# Arrhenius barrier of an inhomogeneous contact and its response to changes

## 1. Statement

A contact made of parallel patches with different barrier heights has two apparent barriers. One fixes the size of the thermionic current and the other fixes its temperature dependence. For a Gaussian distribution of heights the second lies twice as far below the mean as the first.

**Premises.**

- **P1.** A metal injects electrons into a two-dimensional semiconductor with a parabolic band. The contact edge is divided into patches of equal width that conduct independently and in parallel, without series resistance.
- **P2.** Each patch has a barrier $\Phi$, the energy from the Fermi level of the metal to the band edge at the barrier top. Electrons that cross the top towards the semiconductor follow Boltzmann statistics with that Fermi level and are all transmitted. There is no tunnelling below the top. The current considered is this one-way (saturation) current per unit contact width.
- **P3.** The barriers are independent of temperature and bias. Their probability density $p(\Phi)$ is Gaussian, with mean $\Phi_m$ and standard deviation $s$.
- **P4.** The patches are numerous enough for their sum to be replaced by an average over $p$.

Let $k$ be the Boltzmann constant, $T$ the temperature and $\beta=1/kT$. The contact carries

$$J=AT^{3/2}Z,\qquad Z(\beta)=\int_{-\infty}^{\infty}p(\Phi)\,e^{-\beta\Phi}\,d\Phi, \tag{1}$$

with a constant $A$ common to all patches. The *effective barrier* is that of a uniform contact with the same current. The *Arrhenius barrier* is the negative local slope of $\ln(J/T^{3/2})$ against $\beta$:

$$\Phi_{\rm eff}=-kT\ln\frac{J}{AT^{3/2}},\qquad \Phi_A=-\frac{d}{d\beta}\ln\frac{J}{T^{3/2}}. \tag{2}$$

**Result.** Under P1 to P4,

$$\Phi_{\rm eff}=\Phi_m-\frac{s^2}{2kT},\qquad \Phi_A=\Phi_m-\frac{s^2}{kT}. \tag{3}$$

The current is distributed over the barrier heights with the density

$$w(\Phi)=\frac{p(\Phi)\,e^{-\beta\Phi}}{Z}=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(\Phi-\Phi_A)^2}{2s^2}\right]. \tag{4}$$

Thus $\Phi_A$ is the mean barrier of the patches when each is weighted with its current. The Boltzmann statistics of P2 is consistent with the Gaussian of P3 when there is an energy several $kT$ above zero that lies several $s$ below $\Phi_A$; Section 6 gives the bound.

**Small changes.** The differentials of the two barriers and of the current are

$$\begin{aligned}
d\Phi_{\rm eff}&=d\Phi_m-\frac{s}{kT}\,ds+\frac{s^2}{2kT}\,\frac{dT}{T},\\
d\Phi_A&=d\Phi_m-\frac{2s}{kT}\,ds+\frac{s^2}{kT}\,\frac{dT}{T},\\
d\ln J&=-\frac{d\Phi_m}{kT}+\frac{s\,ds}{(kT)^2}+\left(\frac32+\frac{\Phi_A}{kT}\right)\frac{dT}{T}.
\end{aligned} \tag{5}$$

**Blocking.** Write $G(z)=e^{-z^2/2}/\sqrt{2\pi}$ and $Q(z)=\int_z^\infty G(u)\,du$. If all patches below a fixed height $\Phi_c$ are made insulating, the current and the Arrhenius barrier become

$$J'=J\,Q(z),\qquad \Phi_A'=\Phi_A+s\,\frac{G(z)}{Q(z)},\qquad z=\frac{\Phi_c-\Phi_A}{s}. \tag{6}$$

**Choice of plot.** If $\ln(J/T^n)$ is plotted against $\beta$, its negative slope is

$$\Phi_A^{(n)}=\Phi_A+\left(\tfrac32-n\right)kT. \tag{7}$$

## 2. The question

A model contact stands for Ti on a WS₂ monolayer grown by chemical vapour deposition, at $T_0$ = 200 K. It has an assumed mean barrier $\Phi_m$ = 400 meV and an assumed spread $s$ = 40 meV. All numbers below belong to this model and are not measured properties of Ti or WS₂. The constant $A$ cancels from every ratio that is needed.

In this reference state $kT_0$ = 17.23 meV, and the shift $D=s^2/kT$ has the value $D_0$ = 92.8 meV. Equation (3) gives $\Phi_{\rm eff}$ = 353.6 meV and $\Phi_A$ = 307.2 meV. The current $J_0$ exceeds that of a uniform contact with barrier $\Phi_m$ by the factor $\exp[s^2/2(kT_0)^2]$ = 14.8. By (4), half of it flows through patches below $\Phi_A$. These occupy the fraction $Q(s/kT_0)$ of the contact width, which is 1.01 %.

In which direction, and by how much, do $J$, $\Phi_{\rm eff}$ and $\Phi_A$ move under each of the following changes? Each starts from the reference state.

1. The contact is warmed to 300 K.
2. The contact is cooled to 150 K.
3. Every barrier is raised by an assumed 40 meV.
4. The spread is widened to an assumed 50 meV at fixed mean.
5. The spread is widened as in change 4, and the mean is raised as in change 3.
6. An interlayer multiplies the current of every patch by an assumed transmission $\tau$ = 0.1, independent of energy and temperature. The constant $A$ in (2) keeps its value.
7. All patches below an assumed height $\Phi_c$ = 320 meV are made insulating.
8. The contact is left as it is, but $J$ is divided by $T^2$ instead of $T^{3/2}$ before the slope is taken.

## 3. Answer by reasoning

The position of the current-carrying patches follows from a balance. On moving down from the mean barrier, the logarithm of the emission per patch grows at the constant rate $\beta$. The logarithm of the number of patches falls at the growing rate $(\Phi_m-\Phi)/s^2$. The current density $w$ peaks where the two rates are equal, a distance $D=\beta s^2$ below the mean. The Arrhenius barrier follows this peak, and the effective barrier lies halfway between the peak and the mean. At $T_0$, a rise of $\Phi_{\rm eff}$ by $kT_0\ln 10$ = 39.7 meV divides the current by ten.

**Changes 1 and 2: both barriers and the current move with the temperature.** Warming weakens the preference for low patches, so the weight moves towards the mean and $\Phi_A$ rises although no patch has changed. Since $D\propto1/T$, warming by the factor 3/2 removes one third of $D_0$, and cooling by the factor 3/4 adds one third. Hence $\Phi_A$ should move by $+D_0/3$ and $-D_0/3$, and $\Phi_{\rm eff}$ by half as much. The current rises on warming, because the coefficient of $dT$ in the last line of (5) is positive for positive $\Phi_A$.

**Change 3: both barriers rise by the amount added, and the current falls.** A common shift $\Delta\Phi_m$ multiplies the current of every patch by the same factor $e^{-\beta\Delta\Phi_m}$. Each patch keeps its share, so the weighted mean moves rigidly with the distribution. The shift chosen is close to $kT_0\ln10$, and the current should fall to about a tenth.

**Change 4: both barriers fall, and the current rises.** Consider two patches at $\Phi_m+x$ and $\Phi_m-x$. Together they carry $\cosh\beta x$ times the current of two patches at the mean, and this factor grows with $|x|$. Spreading the barriers therefore gains more on the low side than it loses on the high side. Since $D\propto s^2$, widening by 25 % increases $D$ by 56 %. The Arrhenius barrier falls by the whole increase of $D$ and the effective barrier by half of it.

How far below the mean do the two barriers lie as the temperature and the spread change? The plot shows $\Phi_{\rm eff}$ and $\Phi_A$ from (3) between 150 and 300 K at fixed $\Phi_m$ = 400 meV, for the reference spread $s$ = 40 meV and the wider spread of 50 meV. Both barriers rise towards the mean on warming and fall on widening, and at every temperature $\Phi_A$ lies twice as far below the mean as $\Phi_{\rm eff}$ for the same spread.

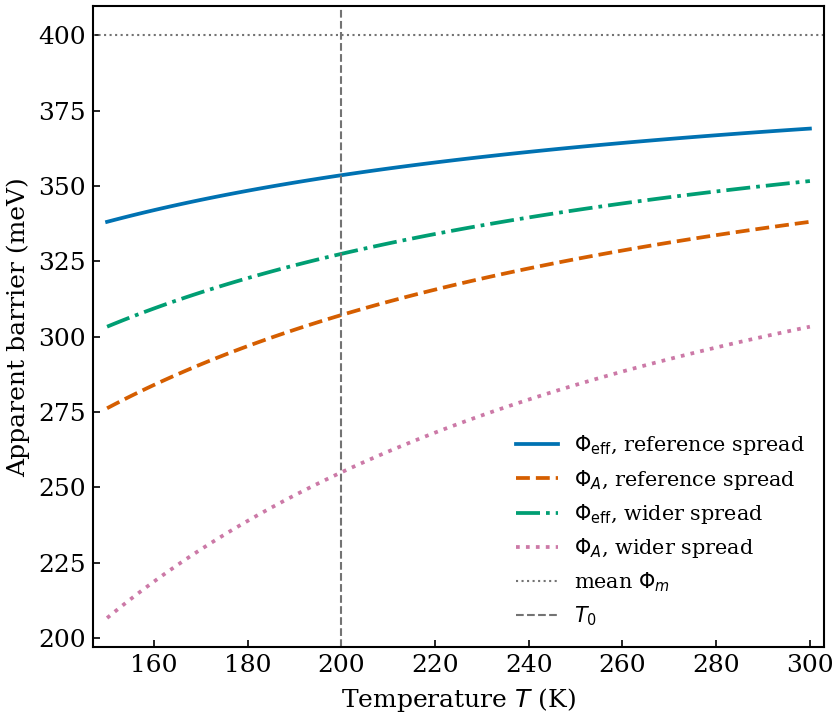

**Change 5: the Arrhenius barrier and the current can fall together.** The higher mean acts equally on both barriers, whereas the wider spread acts twice as strongly on $\Phi_A$. With $\Delta(s^2)$ the increase of the variance, $\Phi_{\rm eff}$ rises and $\Phi_A$ falls if

$$\frac{\Delta(s^2)}{2kT}<\Delta\Phi_m<\frac{\Delta(s^2)}{kT}. \tag{8}$$

Here the window runs from 26.1 to 52.2 meV and contains the shift of 40 meV. The changed contact should pass less current and yet show a smaller Arrhenius barrier.

**Change 6: the current falls, and the Arrhenius barrier stays.** A constant factor moves the Arrhenius plot vertically without tilting it. The effective barrier absorbs the factor and rises by $kT\ln(1/\tau)$.

**Change 7: the current falls by more than half, and both barriers rise.** The cut $\Phi_c$ lies above the reference value of $\Phi_A$, which is the median of $w$. It therefore removes more than half of the current. Every remaining patch lies above $\Phi_c$, and so does their weighted mean. The Arrhenius barrier must rise by more than $\Phi_c-\Phi_A$ = 12.8 meV.

**Change 8: the slope falls.** Dividing by a higher power of $T$ assigns more of the temperature dependence to the prefactor and leaves less to the exponential. The current and the weights are untouched, so the size of the effect is set by $kT$ and is independent of $s$.

## 4. Answer by calculation

For changes 1 to 5 the barriers follow from (3), for change 6 from (2), and for change 7 from (6) with $\Phi_{\rm eff}'=\Phi_{\rm eff}-kT\ln Q(z)$. With the index 0 for the reference state, the current ratio in each case is

$$\frac{J}{J_0}=\left(\frac{T}{T_0}\right)^{3/2}\exp\left(\frac{\Phi_{{\rm eff},0}}{kT_0}-\frac{\Phi_{\rm eff}}{kT}\right). \tag{9}$$

| Change | $\Delta\Phi_{\rm eff}$ (meV) | $\Delta\Phi_A$ (meV) | $\Phi_A$ (meV) | $J/J_0$ |
|---|---|---|---|---|
| Reference | 0 | 0 | 307.2 | 1 |
| 1. Warming | +15.5 | +30.9 | 338.1 | 942 |
| 2. Cooling | −15.5 | −30.9 | 276.2 | 0.00230 |
| 3. Higher mean | +40.0 | +40.0 | 347.2 | 0.0982 |
| 4. Wider spread | −26.1 | −52.2 | 254.9 | 4.55 |
| 5. Both | +13.9 | −12.2 | 294.9 | 0.447 |
| 6. Interlayer | +39.7 | 0 | 307.2 | 0.1 |
| 7. Blocking | +16.9 | +40.5 | 347.7 | 0.374 |

**Temperature.** At $T_0$ the Arrhenius barrier drifts by $D_0/T_0$ = 0.464 meV per kelvin. By (2) and (3), $\ln Z=-\beta\Phi_m+\beta^2s^2/2$ is a parabola in $\beta$. Expanded about $\beta_0=1/kT_0$, it reads

$$\ln\frac{Z(\beta)}{Z(\beta_0)}=-\Phi_{A,0}\,(\beta-\beta_0)+\frac{s^2}{2}(\beta-\beta_0)^2. \tag{10}$$

The last term is positive on both sides, so extrapolating along the tangent at $T_0$ underestimates the current on warming and on cooling. The temperatures of changes 1 and 2 are equally far from $T_0$ in $\beta$, and the current exceeds the extrapolation by the same factor 1.35 at both. For the same reason the chord between these two temperatures has the slope of the tangent at $T_0$.

**Mean against spread.** By (5), a small increase of $s$ lowers $\Phi_A$ by $2s/kT_0$ = 4.64 times that increase, whereas an increase of $\Phi_m$ raises it one for one. For change 4 the linear estimate is a fall of 46.4 meV. The remaining 5.8 meV in the table is the quadratic term $(\Delta s)^2/kT_0$. In change 5 the two effects on $\ln J$ add, so the current ratio is the product of those for changes 3 and 4. That row shows that a ranking of contacts by Arrhenius barrier need not be their ranking by current.

**Higher mean against interlayer.** Changes 3 and 6 reduce the current at $T_0$ by nearly the same factor. The slope distinguishes them, since it rises by 40 meV in one case and stays fixed in the other. Equation (3) also gives $s^2=2kT(\Phi_{\rm eff}-\Phi_A)$. Applied to the contact with the interlayer, this relation returns a spread of 54.5 meV in place of 40 meV, because $\Phi_{\rm eff}$ now contains $\tau$. The relation $s^2=-d\Phi_A/d\beta$ contains neither $A$ nor $\tau$ and returns the spread of the model.

**Blocking.** The insulating patches make up $Q[(\Phi_m-\Phi_c)/s]$ = 2.28 % of the contact width. With $z$ = 0.321, they carried 62.6 % of the current. The rise of $\Phi_A$ exceeds the lower bound of Section 3, as it must.

**Choice of plot.** Equation (7) with $n=2$ lowers the slope by $kT_0/2$ = 8.6 meV, to 298.5 meV. With $n=0$, a plot of $\ln J$ itself, the slope rises by 25.9 meV.

## 5. Proof

**Current of one patch.** Let the band have effective mass $m$ and spin and valley degeneracy $g$. Let $q$ be the elementary charge, $h$ the Planck constant, and $p_x$, $p_y$ the momenta across and along the contact edge. The number of states per unit area is $g\,dp_x\,dp_y/h^2$, and each moves across the edge with velocity $p_x/m$. By P2,

$$j(\Phi)=\frac{gq}{h^2}\,e^{-\beta\Phi}\int_0^\infty\frac{p_x}{m}\,e^{-\beta p_x^2/2m}\,dp_x\int_{-\infty}^{\infty}e^{-\beta p_y^2/2m}\,dp_y .$$

The first integral is $kT$ and the second is $\sqrt{2\pi mkT}$. Hence $j=AT^{3/2}e^{-\beta\Phi}$ with $A=gq\sqrt{2\pi m}\,k^{3/2}/h^2$. Parallel currents add by P1, and P4 turns their sum into the average (1).

**Gaussian average.** Completing the square in the exponent of $p(\Phi)e^{-\beta\Phi}$ gives

$$-\frac{(\Phi-\Phi_m)^2}{2s^2}-\beta\Phi=-\frac{(\Phi-\Phi_m+\beta s^2)^2}{2s^2}-\beta\Phi_m+\frac{\beta^2s^2}{2}. \tag{11}$$

The first term on the right, with the prefactor of $p$, is a normalised Gaussian of width $s$ centred at $\Phi_m-\beta s^2$. It integrates to one, which leaves $\ln Z=-\beta\Phi_m+\beta^2s^2/2$. The definitions (2) read $\Phi_{\rm eff}=-(\ln Z)/\beta$ and $\Phi_A=-d\ln Z/d\beta$, and they yield (3). Dividing the integrand by $Z$ yields (4). Differentiating (3) and $\ln J=\ln A+\tfrac32\ln T+\ln Z$ yields (5).

**Origin of the factor two.** Take any normalised, temperature-independent density $p$ for which $Z$ and its first two derivatives exist. Differentiation under the integral in (1) gives

$$\Phi_A=\langle\Phi\rangle_w,\qquad \frac{d\Phi_A}{d\beta}=-\left(\langle\Phi^2\rangle_w-\langle\Phi\rangle_w^2\right), \tag{12}$$

where the brackets denote averages with the weight $w=p\,e^{-\beta\Phi}/Z$. A variance cannot be negative, so the sign of the response of $\Phi_A$ to temperature holds for every such distribution of nonzero width. Since $Z(0)=1$, integration of $\Phi_A=-d\ln Z/d\beta$ gives

$$\Phi_{\rm eff}(\beta)=\frac1\beta\int_0^\beta\Phi_A(\beta')\,d\beta' .$$

For a Gaussian the variance in (12) is $s^2$ at every $\beta$, and $\Phi_A$ falls linearly from $\Phi_m$. The average of this linear fall is half its final value, which is the ratio of the two shifts in (3).

**Blocking.** The patches above $\Phi_c$ carry the fraction $\int_{\Phi_c}^\infty w\,d\Phi=Q(z)$ of the original current. At fixed $\Phi_c$, equation (3) gives $dz/d\beta=s$, and by definition $dQ/dz=-G$. The factor $Q$ therefore adds $-d\ln Q/d\beta=sG/Q$ to the slope, which proves (6).

**Choice of plot.** The quantity $\ln(J/T^n)$ differs from $\ln(J/T^{3/2})$ by $(\tfrac32-n)\ln T$. Since $d\ln T/d\beta=-kT$, this term adds $(\tfrac32-n)kT$ to the negative slope, which proves (7).

## 6. Range of validity

The results hold under P1 to P4, modified as stated in changes 6 and 7. Premises P2 and P4 impose the following conditions.

**Boltzmann statistics.** At an energy $E$ above the Fermi level, the ratio of the Fermi function to the Boltzmann factor is $1/(1+e^{-\beta E})$, which lies between $1-e^{-\beta E}$ and 1. Choose a positive energy $\Phi_b$. With Fermi statistics, a patch above $\Phi_b$ loses less than the fraction $e^{-\beta\Phi_b}$ of its current. The patches below $\Phi_b$ lose at most their whole share of $w$. The current $J_F$ with Fermi statistics therefore obeys

$$0<1-\frac{J_F}{J}<e^{-\beta\Phi_b}+Q\!\left(\frac{\Phi_A-\Phi_b}{s}\right). \tag{13}$$

Both terms are small if $\Phi_b$ lies several $kT$ above zero and several $s$ below $\Phi_A$, which is the condition of Section 1. Take $\Phi_b=5kT$. Among the reference state and changes 1 to 5, the bound is largest for change 4, where it is 0.71 %. By (6), removing all patches below that energy, held fixed, would move $\Phi_A$ in this case by 0.067 meV.

On further cooling, (3) reaches $\Phi_A=0$ at $T^*=s^2/k\Phi_m$, which is 46.4 K for the reference parameters. There (4) assigns half of the current to negative barriers, for which the Boltzmann factor at the band edge exceeds one. The negative $\Phi_A$ that (3) gives below $T^*$ thus lies outside the range of P2.

**Number of patches.** Let the contact have $N$ patches with statistically independent barriers. The factor $e^{-\beta\Phi}$ of one patch has mean $Z(\beta)$ and variance $Z(2\beta)-Z(\beta)^2$. By (11), $Z(2\beta)/Z(\beta)^2=e^{\beta^2s^2}$, so the standard deviation $\sigma_J$ of the current from one contact to another is given by

$$\frac{\sigma_J}{J}=\sqrt{\frac{e^{\beta^2s^2}-1}{N}}. \tag{14}$$

A scatter of 10 % requires $N$ = 2.2 × 10⁴ in the reference state, 4.5 × 10⁵ after the widening of change 4, and 1.4 × 10⁶ after the cooling of change 2. For smaller $N$, equations (1) and (3) still describe the current averaged over many contacts, while the current of a single contact scatters about that average according to (14).